Quenched spin tunnelling in a biaxial magnet by discrete WKB

1. Premises

A single spin S has the Hamiltonian

H = −D Sz² + E(Sx² − Sy²) − gμB Hx Sx,   D > E > 0.   (1)

The spin operators are dimensionless, with [Sx, Sy] = iSz. The factor g is positive, μB is the Bohr magneton, and the field Hx is measured in tesla. The inequalities make z the easy axis and x the hard axis. Define a number κ > 0, a field unit ΔH and a reduced field u by

cosh 2κ = D/E,   gμB ΔH = 4E cosh κ = 2[2E(E + D)]^(1/2),   u = Hx/ΔH.   (2)

A half turn about z reverses the field term and leaves the rest of H unchanged, so the spectrum is even in u and we take u > 0. Put J = S + 1/2. The semiclassical premise is that S is large while D/E and u/J stay fixed, with 0 < u/J < 1. Orders in S are counted with energies in units of E.

From (2), D + E = 2E cosh²κ and D − E = 2E sinh²κ. With Sx² + Sy² + Sz² = S(S + 1), adding a constant turns H into a sum of squares:

K = H + DS(S + 1) + 2Eu² = 2E[(Sx cosh κ − u)² + Sy² sinh²κ].   (3)

The eigenvalues of K, written ε, have the same spacings as those of H.

2. The spin as a chain

Expand a state as Σ c(m)|m⟩, where Sz|m⟩ = m|m⟩. With S₊ = Sx + iSy, S₋ = Sx − iSy and ρ(m) = (J² − m²)^(1/2), choose the phases so that ⟨m + 1|S₊|m⟩ = ρ(m + 1/2).

Predict: if the values of m are the sites of a chain, how far can the spin hop in one step?

The field term contains Sx = (S₊ + S₋)/2 and moves it by one site. The term E(Sx² − Sy²) = (E/2)(S₊² + S₋²) moves it by two. The eigenvalue equation is therefore a five-term recurrence,

Σ t(α, m + α/2) c(m + α) = ε c(m),   (4)

summed over α = 0, ±1, ±2. Each coefficient is labelled by the midpoint of its hop:

t(0, m) = D(ρ² − 1/4) + 2Eu²,
t(±1, m) = −2Euρ cosh κ,
t(±2, m) = (E/2)[(ρ² − 1/4)² − m²]^(1/2).

These are even in m, so the eigenstates can be chosen even or odd under the mirror m → −m. Define the signed ground splitting as δ = ε₊ − ε₋, the lowest even level minus the lowest odd level.

3. The discrete WKB wave

Try c(m) = a(m) exp(i∫q dm), with an amplitude a and a momentum q that vary on the scale S. A prime denotes d/dm and costs a factor 1/S. To first order in the derivatives,

c(m + α) = c(m) exp(iαq) [1 + αa′/a + iα²q′/2],
t(α, m + α/2) = t(α, m) + α t′(α, m)/2.

Define the local energy F(q, m) = Σ t(α, m) exp(iαq). Under this sum each factor α acts as −i∂/∂q, so (4) becomes

(F − ε)a − i[(∂F/∂q)a′ + (a/2)(∂F/∂q)′] = 0,

where the last prime is the total derivative along q(m). Here F is of order S², the bracket is of order S, and the omitted terms with two derivatives are of order one.

Predict: which function of q and m fixes the amplitude?

The bracket vanishes when a² ∂F/∂q is constant. The wave thus obeys

F(q, m) = ε,   a ∝ V^(−1/2),   V = −∂F/∂q.   (5)

Where ρ is of order S, the coefficients are t(0, m) = Dρ² + 2Eu² and t(±2, m) = Eρ²/2 up to terms of order one. To the accuracy of (5), then,

F = Dρ² + 2Eu² − 4Euρ cosh κ cos q + Eρ² cos 2q
  = 2E[(ρ cosh κ cos q − u)² + ρ² sinh²κ sin²q].   (6)

4. The two wells

For real q, (6) is non-negative. It vanishes at q = 0 and ρ = ρ₀ = u/cosh κ, which places two wells at m = ±m₀, with

m₀² = J² − u²/cosh²κ.

Between them ρ ≥ ρ₀, so ρ is of order S as required. Near the left well put y = m + m₀. Then ρ − ρ₀ ≈ m₀y/ρ₀, and

F ≈ Ay² + Bq²,   A = 2E(m₀/ρ₀)² cosh²κ,   B = 2Eρ₀² sinh²κ.

With q → −i d/dy this is a harmonic oscillator. Its ground state is the Gaussian exp[−(A/B)^(1/2) y²/2], whose width is of order √S: many sites, but a small part of the chain. Its energy is

ε₀ = (AB)^(1/2) = E m₀ sinh 2κ.   (7)

This is of order S, against S² for F. We can therefore find the momenta at ε = 0 first and add ε₀ as a correction.

5. Complex momenta

Predict: is the momentum under the barrier purely imaginary?

A sum of two squares factorises over the complex numbers. Since cos(q ∓ iκ) = cos q cosh κ ± i sin q sinh κ,

F = 2E[ρ cos(q − iκ) − u][ρ cos(q + iκ) − u].   (8)

The equation F = 0 has four roots, q = ±iκ ± χ with independent signs, where

cos χ = u/ρ(m).   (9)

The two roots that describe decay towards larger m are q = iκ ± χ. Their character changes where ρ = u, at m = ±m₁, with

m₁² = J² − u²,   m₀² − m₁² = u² tanh²κ.   (10)

In the outer parts of the barrier, m₁ < |m| < m₀, we have ρ < u. There χ = iη, with cosh η = u/ρ and 0 < η < κ. Both momenta are imaginary: a slow decay with q = i(κ − η) and a fast one with q = i(κ + η).

In the inner part, |m| < m₁, we have ρ > u and χ is real. The two waves decay at the same rate κ and oscillate in opposite senses, so they can interfere.

For the root q = χ + iκ the first bracket of (8) vanishes. Put p = ρ sin χ = (m₁² − m²)^(1/2). The second bracket is then u cosh 2κ − ip sinh 2κ − u, and differentiation gives

V = 4Ep sinh κ (u sinh κ − ip cosh κ).   (11)

6. Through the turning point

Let L(m) be the real, normalised wave that sits in the left well and decays through the barrier. At the well η = κ, so the slow root vanishes there and is the continuation of the Gaussian tail. Any part of the fast wave present near the well has fallen behind by the factor exp(−2∫η dm) on reaching −m₁. That factor is exponentially small in S, and we drop this part.

At m = −m₁ the two roots merge and V vanishes, so the amplitude in (5) diverges and a local solution is needed.

Predict: does the slow wave continue as one of the two complex waves, or as both?

Expand (8) about m = −m₁ and q = iκ, with χ = q − iκ small:

F ≈ 4Eu sinh²κ [(m₁/u)(m + m₁) − uχ²/2].

Write L = exp(−κm) f(m), replace χ by −i d/dm and set F = ε₀. The result is Airy's equation,

f″ + (2m₁/u²)(m + m₂) f = 0,   m₂ = m₁ − ε₀/(4E m₁ sinh²κ).

The zero-point energy has moved the turning point to −m₂, a shift of order one. The natural variable is z = (2m₁/u²)^(1/3)(m + m₂). Its length scale is of order S^(1/3), large against one site and small against S, which justifies both the continuum form and the expansion.

For the slow wave f ∝ exp(∫η dm), which falls off to the left of the turning point. This selects f ∝ Ai(−z). For large positive z,

Ai(−z) ≈ π^(−1/2) z^(−1/4) cos(2z^(3/2)/3 − π/4).

The term 2z^(3/2)/3 is the integral of Re q from the turning point. By (11), V is real and positive there at leading order and grows as z^(1/2). Matching to (5) gives both waves with equal weight:

L(m) = N[V^(−1/2) exp(i∫q dm − iπ/4) + complex conjugate].   (12)

The integral runs from −m₂ to m, and q is now the root of F = ε₀ that continues χ + iκ. The real constant N is not zero, because it is fixed by matching to the Gaussian through the outer barrier, where the wave has no node.

7. From the wave to the splitting

The wave of the right well is R(m) = L(−m). The two have exponentially small overlap, so the lowest even and odd states are (L ± R)/√2.

Cut the chain at its centre, and let M be the last site to the left of the cut. Let v and w solve (4) on the left part with energies ε(v) and ε(w). Multiply the equation for v by w, the equation for w by v, subtract, and sum over m ≤ M. Because K is symmetric, all hops within the left part cancel and those across the cut remain:

[ε(v) − ε(w)] Σ v(m)w(m) = W(v, w),
W(v, w) = Σ ⟨m|K|r⟩ [w(m)v(r) − v(m)w(r)].

The second sum runs over m ≤ M < r. Take v = (L ± R)/√2 and w = L. The first sum is then 1/√2, and W(L, L) = 0. The two levels therefore lie at ±W(R, L) from the energy of L, so that

δ = 2W(R, L).

Predict: L and R each contain two waves. How many of the four pairs contribute?

Take w = exp(iqm) and v = exp(ikm), with the coefficients frozen at the cut. The geometric sums give

W = [F(k) − F(q)] exp[i(k + q)M] / (1 − exp[−i(k + q)]).

For two roots of the same energy this vanishes unless the denominator does too. In the limit k → −q it becomes W = i∂F/∂q = −iV. Now L contains the momenta q and −q*, while R contains −q and q*. Two pairs survive, and they are complex conjugates.

In the first pair, the two amplitudes give 1/V and cancel the V in W. The two constant phases give exp(−iπ/2) = −i, which combines with the −i in W to give −1. Since q is even in m, the two integrals join into one across the whole inner barrier. Adding the conjugate pair yields

δ = −4N² exp(−Γ) cos Φ,   Φ + iΓ = ∫q dm from −m₂ to m₂,   (13)

with Φ and Γ real. The factor in front of the cosine does not vanish, so the zeros of δ are those of cos Φ.

8. The interference phase

At ε = 0 the phase is Φ₀ = ∫χ dm, taken from −m₁ to m₁. Differentiate it with respect to u. The moving limits contribute nothing, because χ vanishes there, and (9) gives ∂χ/∂u = −1/p. Hence

dΦ₀/du = −∫(m₁² − m²)^(−1/2) dm = −π.

The interval shrinks to a point at u = J, so Φ₀ = π(J − u).

Predict: can the zero-point energy be left out of Φ?

It cannot. By (5) it changes q by −ε₀/V, which is of order 1/S, over a range of order S. The resulting phase Φ₁ is of order one, while each higher order in ε₀ carries a further factor of order 1/S. The moving limits again contribute nothing, since Re q vanishes at a turning point.

From (10), u² sinh²κ + p² cosh²κ = (m₀² − m²) cosh²κ. Together with (7) and (11) this gives

Re(−ε₀/V) = −m₀u tanh κ / [2p(m₀² − m²)].

Substitute m = m₁ sin θ, so that dm/p = dθ, and integrate from −π/2 to π/2:

∫dθ/(m₀² − m₁² sin²θ) = π/[m₀(m₀² − m₁²)^(1/2)] = π/(m₀u tanh κ).

All parameters cancel, and Φ₁ = −π/2. This removes the 1/2 in J = S + 1/2:

Φ = π(S − u),   δ = −4N² exp(−Γ) cos[π(S − Hx/ΔH)].   (14)

9. The quenching fields

The cosine vanishes when S − u = n + 1/2 with integer n. Collecting the solutions with |u| < J, for both directions of the field, gives

Hx = (S − n − 1/2) ΔH,   n = 0, 1, …, 2S − 1,
ΔH = 2[2E(E + D)]^(1/2)/(gμB).   (15)

The zeros are equally spaced, and their period ΔH does not depend on S. At each of them δ changes sign, so the ground state alternates between even and odd. The derivation rests on large S with |u|/J fixed between 0 and 1.

Predict: for which spins does the list (15) contain Hx = 0?

It does so when S − 1/2 is an integer. Zero field lies outside the semiclassical premise, so we prove this case directly. At u = 0 the hop by one site is absent, and (4) falls into two chains of step two. For half-integer S the mirror exchanges these chains, and every level is double.

For integer S the mirror maps each chain onto itself. Change the phases of the states |m⟩ so that Sy, in place of Sx, has positive matrix elements. The hops are then negative, and by the Perron–Frobenius theorem the lowest state of each chain is unique and positive, hence unchanged by the reflection m → −m of the new basis. This reflection differs from the mirror of §2 by the factor (−1)^m. It is, up to a phase, the half turn about y, and the states it leaves unchanged are spanned by those with Sy = S, S − 2, …. On these Sy eigenstates H is tridiagonal, with non-zero off-diagonal elements proportional to D + E. Such a matrix has no double eigenvalue, because the first component of an eigenvector fixes all the others. The ground level is therefore single, and Hx = 0 is a zero of the splitting only for half-integer S.

10. Illustration: a model of an Fe adatom on Cu₂N

Describe the adatom by (1) with S = 2 and the assumed parameters D = 1.5 meV, E = 0.3 meV and g = 2. The numbers below belong to this model. Equation (15) gives ΔH = 18.0 T and four zeros, at u = ±1/2 and ±3/2. Since S = 2 is not large, we test them against the five-level problem itself.

Put h = gμB Hx, so that h² = 8E(D + E)u². Use the states (|2⟩ ± |−2⟩)/√2 and (|1⟩ ± |−1⟩)/√2, with |0⟩ as the third even state. Then H splits into two blocks, with the rows

odd: (−4D, −h), (−h, −D − 3E);
even: (−4D, −h, 2√3 E), (−h, −D + 3E, −√3 h), (2√3 E, −√3 h, 0).

Their characteristic polynomials are

P₋(x) = (x + 4D)(x + D + 3E) − h²,
P₊(x) = (x − 6E)P₋(x) − 3[h² − 2E(D + E)](x + 4D + 6E).

A common root requires the last product to vanish. One possibility is h² = 2E(D + E), which is u = ±1/2. The other is x = −4D − 6E, where P₋ = 18E(D + E) − h², and this vanishes at u = ±3/2. For S = 2, even and odd levels thus meet at the four fields of (15) and at no others.

Predict: what signs does (14) give for δ at u = 0, 1 and 2?

It gives negative, positive and negative. The lowest eigenvalues of the two blocks are:

u = 0: Hx = 0, even -6.175 meV, odd -6.000 meV, δ = -0.175 meV
u = 1/2: Hx = 8.98 T, even -6.278 meV, odd -6.278 meV, δ = 0
u = 1: Hx = 18.0 T, even -6.714 meV, odd -6.950 meV, δ = 0.236 meV
u = 3/2: Hx = 26.9 T, even -7.800 meV, odd -7.800 meV, δ = 0
u = 2: Hx = 35.9 T, even -9.463 meV, odd -8.730 meV, δ = -0.733 meV

The signs agree with (14), and the lowest levels of the two blocks meet at all four fields. The model adatom has a ground splitting of 0.175 meV at zero field, and a field along its hard axis quenches this splitting at ±8.98 T and ±26.9 T.

The test of (15) against the five-level problem extends to the fields in between: the curve shows δ, the lowest even level minus the lowest odd level, against Hx for S = 2, D = 1.5 meV, E = 0.3 meV and g = 2. It crosses zero at the four points given by (15), which are spaced by ΔH = 18.0 T. At each crossing the ground state changes between even (δ < 0) and odd (δ > 0).

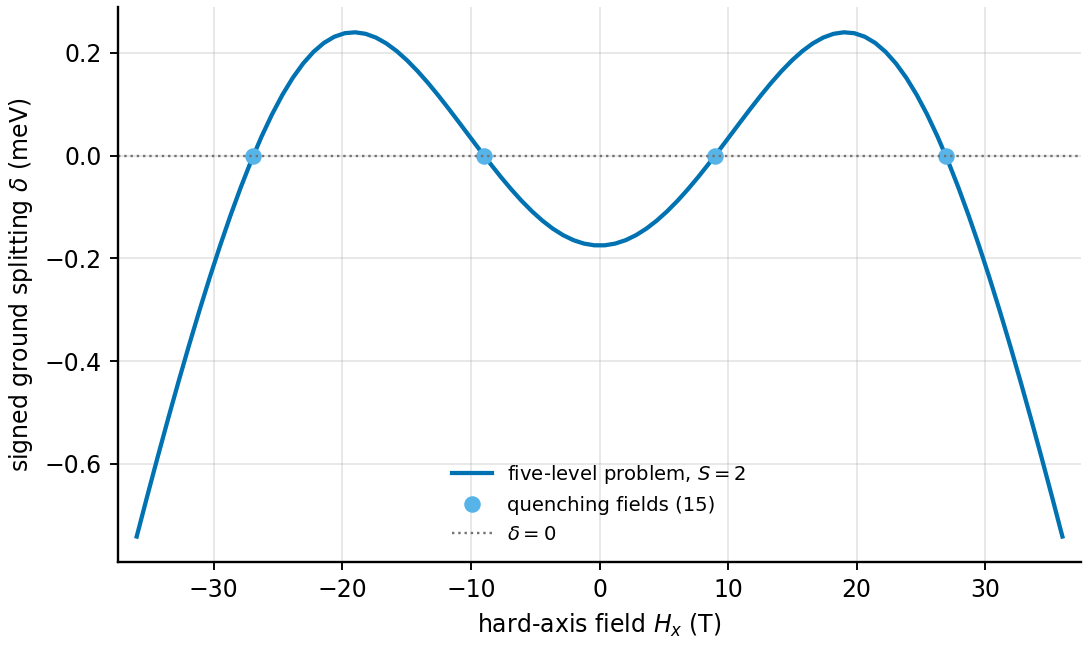

